## Problem

A diatomic chain fills the half-space beside a metal contact. Its cells have length $a$ and are numbered $n=0,1,2,\dots$ away from the metal. Each cell holds one orbital of site energy $+\Delta$ (amplitude $u_n$), followed by one of site energy $-\Delta$ (amplitude $v_n$). Find the decay length of the charge that a metal state in the gap leaves in the chain, its smallest value over the gap, and its dependence on the ionicity $\Delta/|t|$. Evaluate the result for ZnO-like parameters.

**Premises and conventions**

- The orbitals are orthonormal, and neighbouring sites are a distance $a/2$ apart.
- Neighbouring sites are coupled by the same real hopping energy $t\neq0$, and $\Delta>0$.
- Energies $E$ are measured from the mean of the two site energies.
- The metal couples to the site $u_0$ alone and supplies a state at the chosen energy $E$.
- The charge decay length $\ell$ is the distance over which the charge per cell falls by a factor $e$.

## Solution

### Step 1. Bands and gap

In the infinite chain, a Bloch state has $u_n=u\,e^{ikna}$ and $v_n=v\,e^{ikna}$. The Schrödinger equation on the two sites of a cell becomes

$$(E-\Delta)u=t(1+e^{-ika})v,\qquad (E+\Delta)v=t(1+e^{ika})u .$$

A nonzero solution requires a vanishing determinant. Since $|1+e^{ika}|^2=4\cos^2(ka/2)$, this gives

$$E^2=\Delta^2+4t^2\cos^2\frac{ka}{2}.$$

The smallest $|E|$ is $\Delta$, reached at $k=\pi/a$. The gap is therefore $-\Delta<E<\Delta$, with width

$$E_g=2\Delta .$$

### Step 2. Recursion for a state beside the contact

In the half-chain, the site equations not touched by the metal are

$$(E-\Delta)u_n=t(v_n+v_{n-1})\quad(n\ge1),$$

$$(E+\Delta)v_n=t(u_n+u_{n+1})\quad(n\ge0).$$

Multiply the first by $E+\Delta$ and insert the second for $v_n$ and $v_{n-1}$:

$$(E^2-\Delta^2)\,u_n=t^2\,(u_{n+1}+2u_n+u_{n-1})\qquad(n\ge1).$$

The trial solution $u_n\propto\lambda^n$ gives

$$\lambda+\frac1\lambda=-2-\frac{\Delta^2-E^2}{t^2}.$$

### Step 3. The decaying solution

For $|E|<\Delta$ the right-hand side is real and smaller than $-2$. The two roots have product 1, so they are real, negative and distinct, and one of them has modulus below 1. Write this root as

$$\lambda=-e^{-\kappa a},\qquad \kappa>0 .$$

The other root, $1/\lambda$, gives an amplitude that grows without bound into the chain, so its coefficient must vanish. Hence $u_n=u_0\lambda^n$ for all $n\ge0$.

Inserting $\lambda$ into the equation of Step 2 gives

$$2\cosh\kappa a-2=\frac{\Delta^2-E^2}{t^2}.$$

With $2\cosh\kappa a-2=4\sinh^2(\kappa a/2)$ and both sides positive, the square root yields

$$\boxed{\;\sinh\frac{\kappa a}{2}=\frac{\sqrt{\Delta^2-E^2}}{2|t|}\;}$$

This is the band relation of Step 1 continued to $k=\pi/a+i\kappa$, because $\cos^2(\pi/2+i\kappa a/2)=-\sinh^2(\kappa a/2)$.

### Step 4. From amplitude to charge

The second site equation gives the amplitude on the other sublattice:

$$v_n=\frac{t(1+\lambda)}{E+\Delta}\,u_n .$$

The ratio $v_n/u_n$ is the same in every cell. The charge per cell, in units of the carrier charge, is therefore

$$P_n=|u_n|^2+|v_n|^2=P_0\,e^{-2\kappa na}.$$

The factor 2 in the exponent comes from squaring the amplitude. By the definition of $\ell$,

$$\ell(E)=\frac{1}{2\kappa}=\frac{a}{4\,\operatorname{asinh}\!\left(\dfrac{\sqrt{\Delta^2-E^2}}{2|t|}\right)} .$$

The coupling to the metal sets $P_0$ but does not enter $\ell$.

The division of charge within a cell follows from the boxed relation, which can be written as $t^2(1-e^{-\kappa a})^2=(\Delta^2-E^2)e^{-\kappa a}$. Thus

$$\frac{|v_n|^2}{|u_n|^2}=\frac{\Delta-E}{\Delta+E}\,e^{-\kappa a}.$$

At $E=0$ the charge falls by the factor $e^{-\kappa a}$ from each site to the next, a distance $a/2$ away. The same length $\ell$ then describes the decay site by site.

### Step 5. Shortest tail and the role of ionicity

The function asinh is increasing, and $\sqrt{\Delta^2-E^2}$ is largest at $E=0$. The shortest tail therefore lies at midgap. With $\Delta=E_g/2$,

$$\boxed{\;\ell_{\min}=\frac{a}{4\,\operatorname{asinh}\!\left(\dfrac{E_g}{4|t|}\right)}\;}$$

At fixed $a$ and $|t|$, differentiation gives

$$\frac{\partial \ell_{\min}}{\partial\Delta}=-\frac{a}{4\sqrt{\Delta^2+4t^2}\,\left[\operatorname{asinh}(\Delta/2|t|)\right]^2}<0 .$$

A larger ionicity $\Delta/|t|$ thus shortens the midgap tail. The same holds at any fixed $E$ inside the gap, since $\sqrt{\Delta^2-E^2}$ grows with $\Delta$. As $|E|\to\Delta$, however, $\kappa\to0$ and $\ell\to\infty$: a more ionic chain has a smaller $\ell_{\min}$, but its tails still become long at the band edges.

### Step 6. Hopping energy from the band-edge mass

The numerical case needs $|t|$. Put $k=\pi/a+q$ in the upper band and expand for small $q$:

$$E=\sqrt{\Delta^2+4t^2\sin^2\frac{qa}{2}}=\Delta+\frac{t^2a^2}{2\Delta}\,q^2+O(q^4).$$

Comparison with $\Delta+\hbar^2q^2/(2m^*)$ gives $m^*=\hbar^2\Delta/(t^2a^2)$, or

$$|t|=\frac{\hbar}{a}\sqrt{\frac{E_g}{2m^*}} .$$

The band edges can be moved to $k=0$ by replacing $(u_n,v_n)$ with $(-1)^n(u_n,v_n)$. This reverses the sign of the hopping between cells and leaves energies, masses and charges unchanged. The chain can therefore be matched to a gap and a mass at $\Gamma$.

### Step 7. Numerical illustration: a ZnO-like chain

The compiled values for wurtzite ZnO are:

| Quantity | Value | Source |
|---|---|---|
| lattice constant $c$ | 5.207 Å | arXiv:1206.3780 |
| gap at $\Gamma$ | 3.44 eV | Miglio 2020 |
| electron mass at $\Gamma$ | 0.24 $m_e$ | Karazhanov 2005 |

The model chain is assumed to have the cell length $a=c/2$, and its gap and upper-band mass are assumed equal to the compiled values. Then:

1. The cell length is $a=$ 2.60 Å, and the site energy is $\Delta=E_g/2=$ 1.72 eV.
2. Step 6 gives $|t|=$ 2.84 eV.
3. The argument of asinh is $E_g/(4|t|)=$ 0.303.
4. The midgap decay constant is $\kappa=(2/a)\operatorname{asinh}[E_g/(4|t|)]=$ 2.29 nm$^{-1}$.
5. The shortest charge decay length is

$$\ell_{\min}=\frac{1}{2\kappa}=\ $$ **2.18 Å**.

This is shorter than one cell. Summing the geometric series for $P_n$ shows that the first cell holds the fraction $1-e^{-2\kappa a}=$ 0.697 of the midgap charge in the chain.

For comparison, halve $\Delta$ while keeping $a$ and $|t|$. The shortest decay length rises to 4.31 Å, so the less ionic chain has the longer midgap tail. These lengths belong to the one-dimensional model with the stated parameter choices.

Both curves are lowest at midgap and rise toward the band edges. They show $\ell(E)$ from Step 4 for the ZnO-like chain and for the chain with half its $\Delta$, at fixed $a=$ 2.60 Å and $|t|=$ 2.84 eV, with $E$ divided by each chain's own $\Delta$. The ZnO-like tail is shorter than one cell only in the middle part of the gap, while the tail of the less ionic chain is longer than one cell at every energy shown.

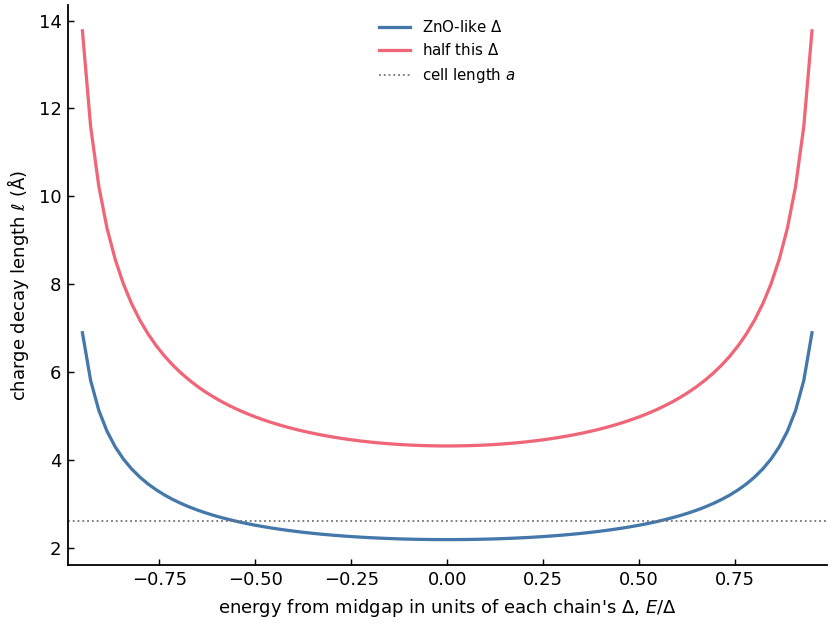

